# Kurchan–Lebowitz–Spohn symmetry of the tilted generator

## Statement

### Jump process

A particle performs a Markov jump process on $N$ sites. The rate of the jump from $j$ to $i\neq j$ is $w_{ij}$, and the escape rate from $j$ is $r_j=\sum_{i\ne j}w_{ij}$. Probabilities form column vectors. The premises are:

1. $N$ is finite and the rates do not depend on time.
2. Every site can be reached from every other (irreducibility).
3. Every jump with $w_{ij}>0$ has a reverse with $w_{ji}>0$.
4. The initial probabilities $p_j$ are all positive.

A path that visits the sites $i_0,i_1,\dots,i_n$ during the time $t$ carries the action

$$S_t=\sum_{k=1}^{n}\sigma_{i_ki_{k-1}},\qquad \sigma_{ij}=\ln\frac{w_{ij}}{w_{ji}}=-\sigma_{ji}. \tag{1}$$

If the rates obey local detailed balance with a bath at temperature $T$, then $k_BT\sigma_{ij}$ is the heat given to the bath in the jump $j\to i$, and $k_BTS_t$ is the total heat.

Let $Z(\lambda,t)=\langle \mathrm e^{-\lambda S_t}\rangle$ for real $\lambda$, and let $\Pi_t(s)$ be the probability that $|S_t/t-s|<\delta$. The scaled cumulant function and the rate function are

$$e(\lambda)=-\lim_{t\to\infty}\frac1t\ln Z(\lambda,t),\qquad I(s)=-\lim_{\delta\to0}\lim_{t\to\infty}\frac1t\ln\Pi_t(s). \tag{2}$$

The tilted generator is the matrix

$$(L_\lambda)_{ij}=w_{ij}^{\,1-\lambda}\,w_{ji}^{\,\lambda}\quad(i\ne j),\qquad (L_\lambda)_{jj}=-r_j, \tag{3}$$

with zero entries for pairs of sites that no jump connects. At $\lambda=0$ it is the generator of the master equation.

**Theorem.** Under premises 1–4,

$$L_\lambda^{\mathsf T}=L_{1-\lambda},\qquad e(\lambda)=e(1-\lambda),\qquad I(-s)=I(s)+s. \tag{4}$$

Where $I$ is finite, the last relation reads $I(-s)-I(s)=s$. To exponential order in $t$, a time-averaged action rate $s>0$ is therefore more probable than $-s$ by the factor $\mathrm e^{st}$.

### Langevin process

An overdamped particle moves on a ring under a smooth, periodic, time-independent force $f(x)$, whose integral round the ring may differ from zero. The diffusion coefficient $D$ is constant, the mobility is $D/k_BT$, and the initial density is continuous and positive. With $g=f/k_BT$ and a standard Wiener process $B_t$,

$$dx=Dg(x)\,dt+\sqrt{2D}\,dB_t,\qquad S_t=\int_0^t g(x)\circ dx. \tag{5}$$

The symbol $\circ$ denotes the Stratonovich integral. An overdamped particle stores no kinetic energy, so the work $k_BTS_t$ done by $f$ is the heat given to the bath. The relations (4) hold for this process with

$$L_\lambda=D\,(\partial_x+\lambda g)\,\bigl(\partial_x-(1-\lambda)g\bigr), \tag{6}$$

where the transpose is the adjoint with respect to $\int dx$ on periodic functions.

## First derivation: the spectrum of the generator

### Evolution of the weighted probability

Let $\rho_i(t)$ be the average of $\mathrm e^{-\lambda S_t}$ times the indicator that the particle is at $i$ at time $t$. Then $\rho_i(0)=p_i$ and $Z=\sum_i\rho_i$. In a short interval $dt$ a particle at $i$ stays with probability $1-r_i\,dt$, and its action is unchanged. A particle at $j$ jumps to $i$ with probability $w_{ij}\,dt$, and its weight is multiplied by $\mathrm e^{-\lambda\sigma_{ij}}$. By the Markov property these probabilities do not depend on the action already accumulated, so

$$\frac{d\rho_i}{dt}=\sum_{j\ne i}w_{ij}\,\mathrm e^{-\lambda\sigma_{ij}}\rho_j-r_i\rho_i .$$

Since $w_{ij}\mathrm e^{-\lambda\sigma_{ij}}=w_{ij}^{1-\lambda}w_{ji}^{\lambda}$, this is $\dot\rho=L_\lambda\rho$, and

$$Z(\lambda,t)=\sum_{i,j}\bigl(\mathrm e^{tL_\lambda}\bigr)_{ij}\,p_j. \tag{7}$$

### Transposition

For $i\neq j$, definition (3) gives

$$(L_\lambda)_{ji}=w_{ji}^{\,1-\lambda}w_{ij}^{\,\lambda}=(L_{1-\lambda})_{ij}.$$

The diagonal does not depend on $\lambda$. This proves the first relation of (4).

### The leading eigenvalue

Adding the largest escape rate $r_{\max}$ to every diagonal element of $L_\lambda$ gives a non-negative irreducible matrix. By the Perron–Frobenius theorem, $L_\lambda$ then has a simple real eigenvalue $z(\lambda)$ that exceeds the real part of every other eigenvalue. Its right and left eigenvectors $\phi$ and $\chi$ have positive components and can be normalised to $\sum_i\chi_i\phi_i=1$. At long times (7) becomes

$$Z(\lambda,t)=\Bigl(\sum_i\phi_i\Bigr)\Bigl(\sum_j\chi_jp_j\Bigr)\,\mathrm e^{tz(\lambda)}\,[1+o(1)].$$

The prefactor is positive and independent of $t$, so the first limit in (2) exists and $e(\lambda)=-z(\lambda)$. A matrix and its transpose have the same eigenvalues. Hence $z(\lambda)=z(1-\lambda)$, which is the second relation of (4).

### The rate function

A simple eigenvalue of a matrix that is analytic in $\lambda$ is itself analytic. Thus $e(\lambda)$ is finite and differentiable for all real $\lambda$, which is the condition of the Gärtner–Ellis theorem. The rate function therefore exists and is the Legendre transform

$$I(s)=\sup_\lambda\,[\,e(\lambda)-\lambda s\,]. \tag{8}$$

Replace $s$ by $-s$, put $\lambda=1-\mu$ and use the symmetry of $e$:

$$I(-s)=\sup_\mu\,[\,e(\mu)+(1-\mu)s\,]=s+I(s).$$

This is the third relation of (4).

### Langevin heat

By (5), every displacement $dx$ is accompanied by $dS=g\circ dx$. In the $(x,S)$ plane, drift and noise both act along the vector field $(1,g)$, which has no divergence because $g$ does not depend on $S$. The Fokker–Planck equation of this Stratonovich system for the joint density $P(x,S,t)$ is

$$\partial_tP=D\,(\partial_x+g\,\partial_S)\,(\partial_x+g\,\partial_S-g)\,P .$$

Multiply by $\mathrm e^{-\lambda S}$ and integrate over $S$. Integration by parts replaces $\partial_S$ by $\lambda$, so $\rho=\int\mathrm e^{-\lambda S}P\,dS$ obeys $\partial_t\rho=L_\lambda\rho$ with the operator (6).

On periodic functions, integration by parts in $x$ leaves no boundary term. The adjoint thus reverses the order of the factors and the sign of $\partial_x$:

$$L_\lambda^{\mathsf T}=D\bigl(-\partial_x-(1-\lambda)g\bigr)(-\partial_x+\lambda g)=D\bigl(\partial_x+(1-\lambda)g\bigr)(\partial_x-\lambda g)=L_{1-\lambda}.$$

The operator is elliptic with smooth coefficients on a compact domain, so $\mathrm e^{tL_\lambda}$ is compact and strictly positive for $t>0$. The Krein–Rutman theorem supplies a simple, isolated leading eigenvalue with a positive eigenfunction, and the adjoint shares this eigenvalue. The arguments for $e$ and $I$ then apply unchanged.

## Second derivation: reversal of paths

### Weight of a path and of its reverse

A path $\omega$ consists of the sites $i_0,\dots,i_n$ and the dwell times $\tau_0,\dots,\tau_n$, whose sum is $t$. The particle survives at $j$ for a time $\tau$ with probability $\mathrm e^{-r_j\tau}$, and each jump contributes its rate. Given the starting site, the probability density of the path is

$$W[\omega]=\prod_{k=1}^n w_{i_ki_{k-1}}\;\prod_{k=0}^n\mathrm e^{-r_{i_k}\tau_k}.$$

The reversed path $\bar\omega$ visits the same sites in the opposite order and stays at each for the same time. By premise 3 it is an allowed path. Reversal is one-to-one and merely permutes the dwell times, so it preserves the measure with which paths are summed.

The survival factors of $\omega$ and $\bar\omega$ coincide, and each rate is replaced by that of the reverse jump. With (1),

$$W[\bar\omega]=\mathrm e^{-S[\omega]}\,W[\omega],\qquad S[\bar\omega]=-S[\omega]. \tag{9}$$

### Symmetry at finite time

Let $\sum_\omega$ stand for the sum over site sequences together with the integral over dwell times. Define

$$G_\lambda(i,j;t)=\sum_{\omega:\,j\to i}W[\omega]\,\mathrm e^{-\lambda S[\omega]} .$$

By (9), $W[\omega]\,\mathrm e^{-\lambda S[\omega]}=W[\bar\omega]\,\mathrm e^{-(1-\lambda)S[\bar\omega]}$. As $\omega$ runs over the paths from $j$ to $i$, its reverse runs over those from $i$ to $j$. For every $t$, therefore,

$$G_\lambda(i,j;t)=G_{1-\lambda}(j,i;t). \tag{10}$$

At short times the path without a jump contributes $\delta_{ij}(1-r_jt)$, a path with one jump contributes $t\,w_{ij}\mathrm e^{-\lambda\sigma_{ij}}$, and the remainder is of order $t^2$. Hence $G_\lambda(i,j;t)=\delta_{ij}+t(L_\lambda)_{ij}+O(t^2)$. The term of (10) linear in $t$ is the first relation of (4).

### The long-time limit

Put $M_\lambda(t)=\sum_{i,j}G_\lambda(i,j;t)$. Equation (10) gives $M_\lambda(t)=M_{1-\lambda}(t)$. Cutting a path at an intermediate time factorises both $W$ and $\mathrm e^{-\lambda S}$, and all terms are non-negative, so

$$M_\lambda(t+t')=\sum_{i,k,j}G_\lambda(i,k;t')\,G_\lambda(k,j;t)\le M_\lambda(t')\,M_\lambda(t).$$

Thus $\ln M_\lambda$ is subadditive. The paths without jumps give $M_\lambda\ge N\mathrm e^{-r_{\max}t}$. The paths with $n$ jumps from a given site contribute at most $(bt)^n/n!$, where $b=r_{\max}\exp(|\lambda|\max|\sigma_{ij}|)$, so $M_\lambda\le N\mathrm e^{bt}$. By Fekete's lemma on subadditive functions, $t^{-1}\ln M_\lambda$ converges, and these bounds make the limit finite.

The average $Z$ weights each path with its initial probability, so

$$p_{\min}M_\lambda(t)\le Z(\lambda,t)\le p_{\max}M_\lambda(t).$$

By premise 4 both constants drop out of $t^{-1}\ln Z$ as $t\to\infty$. Hence $e(\lambda)$ exists and inherits the symmetry of $M_\lambda$, which is the second relation of (4).

### The probabilities

Let $m_t(s)$ be the sum of $W$ over all paths, from all starting sites, with $|S/t-s|<\delta$. Reversal maps these paths onto those counted in $m_t(-s)$. By (9) it multiplies each weight by a factor between $\mathrm e^{-t(s+\delta)}$ and $\mathrm e^{-t(s-\delta)}$. Moreover, $\Pi_t$ lies between $p_{\min}m_t$ and $p_{\max}m_t$. With $\kappa=p_{\max}/p_{\min}$,

$$\kappa^{-1}\mathrm e^{-t(s+\delta)}\,\Pi_t(s)\le\Pi_t(-s)\le\kappa\,\mathrm e^{-t(s-\delta)}\,\Pi_t(s). \tag{11}$$

Apply $-t^{-1}\ln$, let $t\to\infty$ and then $\delta\to0$. The result is $I(-s)=I(s)+s$. It holds for the upper and the lower limit in $t$ separately, and hence for their common value when they agree.

### Langevin heat

Take as reference free diffusion on the ring, with the same $D$ and a uniform starting point. Its transition density is symmetric in the two positions, so its path measure is invariant under reversal. Since $g$ is bounded, Girsanov's theorem gives the density of the driven paths relative to the free ones:

$$W[\omega]=\exp\Bigl(\tfrac12\int g\,dx-\tfrac D4\int g^2\,dt\Bigr),$$

where the first integral is an Itô integral. The conversion $\int g\circ dx=\int g\,dx+D\int g'\,dt$ turns this into

$$W[\omega]=\exp\Bigl(\tfrac12S[\omega]-\int\Phi\,dt\Bigr),\qquad \Phi=\tfrac D4g^2+\tfrac D2g'. \tag{12}$$

The Stratonovich sum evaluates $g$ symmetrically on each step, so $S$ changes sign under reversal, while $\int\Phi\,dt$ is unchanged. Equation (9) follows, and with it (10) and (11), with integrals over positions in place of sums over sites. The initial density has a positive minimum and a finite maximum on the ring. The symmetries of $e$ and $I$ therefore hold for the upper and lower limits as before.

The tilted weight is $\exp[-(\lambda-\tfrac12)S-\int\Phi\,dt]$. By the Feynman–Kac formula for a weight containing a Stratonovich line integral, its generator is

$$L_\lambda=D\bigl[\partial_x+(\lambda-\tfrac12)g\bigr]^2-\Phi .$$

Multiplying out shows that this equals (6). The time derivative of (10) at $t=0$ gives its adjoint relation.

## What each route assumes

**Both routes** use the Markov property, time-independent dynamics and premise 3, which makes every $\sigma_{ij}$ finite. Neither requires a weak driving force or a stationary initial state. Local detailed balance, or the Einstein relation in the Langevin case, enters when $k_BTS_t$ is identified with heat.

**The spectral route** needs a simple leading eigenvalue separated from the rest of the spectrum. Premises 1 and 2 secure it for jumps; the compact ring, smooth force and positive $D$ secure it for diffusion. Differentiability of this eigenvalue is the condition for (8). In return the route proves that $I$ exists and gives a way to compute it. It does not need premise 4, because $\sum_j\chi_jp_j$ is positive for any initial distribution.

**The path route** needs a reversal that preserves the path measure, and a finite ratio $\kappa$, which is premise 4. For diffusion it also needs the Girsanov density and the Stratonovich form of the heat. It uses neither eigenvalues nor irreducibility, and it yields the finite-time relations (10) and (11). It proves the existence of $e$ for jumps, but takes the existence of $I$, and of $e$ for diffusion, as a premise when these are defined by ordinary limits.

## Example: a silver ion in a model memory oxide

An Ag⁺ ion with charge $q$, one elementary charge, hops along a periodic chain of sites with spacing $a$ in a uniform field $\mathcal E$. The chain has three sites per period, and identifying equivalent sites turns it into a ring. Site $i$ has energy $E_i$, and the saddle midway between $i$ and $i+1$ has energy $H_i$, with indices taken modulo 3. The model rates for $i\to i+1$ and for the reverse jump are

$$u_i=\nu\exp\Bigl(-\frac{H_i-E_i-q\mathcal Ea/2}{k_BT}\Bigr),\qquad d_i=\nu\exp\Bigl(-\frac{H_i-E_{i+1}+q\mathcal Ea/2}{k_BT}\Bigr).$$

Then $k_BT\ln(u_i/d_i)=E_i-E_{i+1}+q\mathcal Ea$ is the heat released in a forward jump. With $K_+=u_1u_2u_3$ and $K_-=d_1d_2d_3$, one lap adds the action $A=\ln(K_+/K_-)=3q\mathcal Ea/k_BT$.

The escape rates are $r_i=u_i+d_{i-1}$. Expand the characteristic determinant of (3), and fix its constant term by noting that $z=0$ is an eigenvalue at $\lambda=0$. The eigenvalues obey

$$z^3+c_2z^2+c_1z=K_+(\mathrm e^{-\lambda A}-1)+K_-(\mathrm e^{\lambda A}-1), \tag{13}$$

with $c_2=\sum_ir_i$ and $c_1=r_1r_2+r_2r_3+r_3r_1-\sum_iu_id_i$. Since $K_+=K_-\mathrm e^A$, the substitution $\lambda\to1-\lambda$ exchanges $K_+\mathrm e^{-\lambda A}$ and $K_-\mathrm e^{\lambda A}$ and leaves (13) unchanged. The largest real root is $-e(\lambda)$. The supremum in (8) lies at $s=e'(\lambda)$, so differentiation of (13) gives the rate function in parametric form:

$$s=\frac{A\,(K_+\mathrm e^{-\lambda A}-K_-\mathrm e^{\lambda A})}{3z^2+2c_2z+c_1},\qquad I=-z-\lambda s .$$

Take $T$ = 300 K and $\mathcal E$ = 0.1 V/nm. The assumed model parameters are $a$ = 0.3 nm, $\nu$ = 10¹³ s⁻¹, site energies $E_2$ = 0.04 eV and $E_3$ = 0.02 eV measured from $E_1=0$, and saddle energies $H_1,H_2,H_3$ of 0.50, 0.52 and 0.48 eV. The model then has $A$ = 3.48 and the following values.

| $\lambda$ | $e(\lambda)$ (ms⁻¹) | $s$ (ms⁻¹) | $I(s)$ (ms⁻¹) |
|---|---|---|---|
| 0 | 0 | 89.18 | 0 |
| 1/4 | 15.47 | 37.77 | 6.03 |
| 1/2 | 20.04 | 0 | 20.04 |
| 3/4 | 15.47 | -37.77 | 43.80 |
| 1 | 0 | -89.18 | 89.18 |

The rows for $\lambda$ and $1-\lambda$ have equal $e$ and opposite $s$, and their values of $I$ differ by $|s|$, as (4) requires. The first row gives the mean action rate $\bar s=A(K_+-K_-)/c_1$. The site energies contribute a bounded term to $S_t$, so the drift velocity is $3a\bar s/A$ = 2.31 × 10⁻⁵ m/s.

The example also separates the finite-time and long-time statements. For a uniform start $Z=M_\lambda/N$, so $Z(1,t)=Z(0,t)=1$ at every $t$. For a start in the stationary distribution $p^{\rm st}$, equation (10) gives

$$Z(1,t)=\sum_{i,j}G_0(j,i;t)\,p_j^{\rm st}\;\longrightarrow\;N\sum_j\bigl(p_j^{\rm st}\bigr)^2\qquad(t\to\infty).$$

This limit is 1.42 in the model, whereas $Z(0,t)=1$. The initial distribution thus breaks the symmetry of $Z$ by a bounded factor, which drops out of $e(\lambda)$.

As $\lambda$ varies, the largest root of (13) traces the curves $e(\lambda)$ shown for fields of 0.05, 0.10 and 0.15 V/nm, with $T$ = 300 K and the model parameters held fixed. A stronger field raises both the slope $\bar s$ at $\lambda=0$ and the maximum $e(1/2)=I(0)$. At every field, however, the curve vanishes at $\lambda=0$ and $\lambda=1$ and is mirror-symmetric about $\lambda=1/2$, as (4) requires.

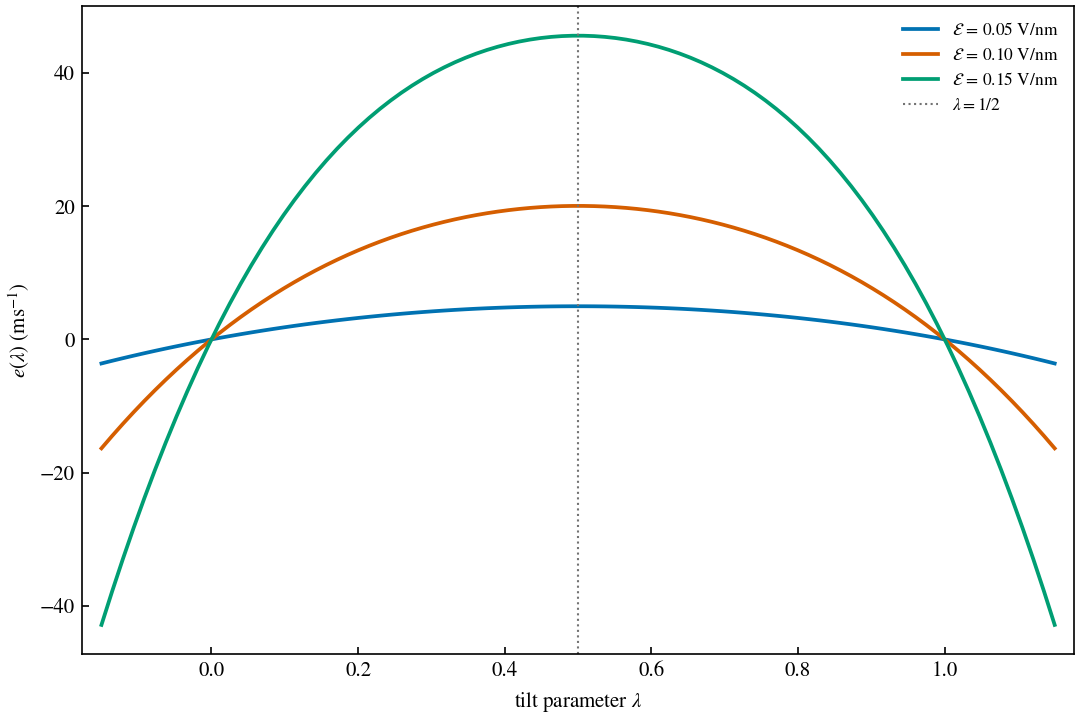

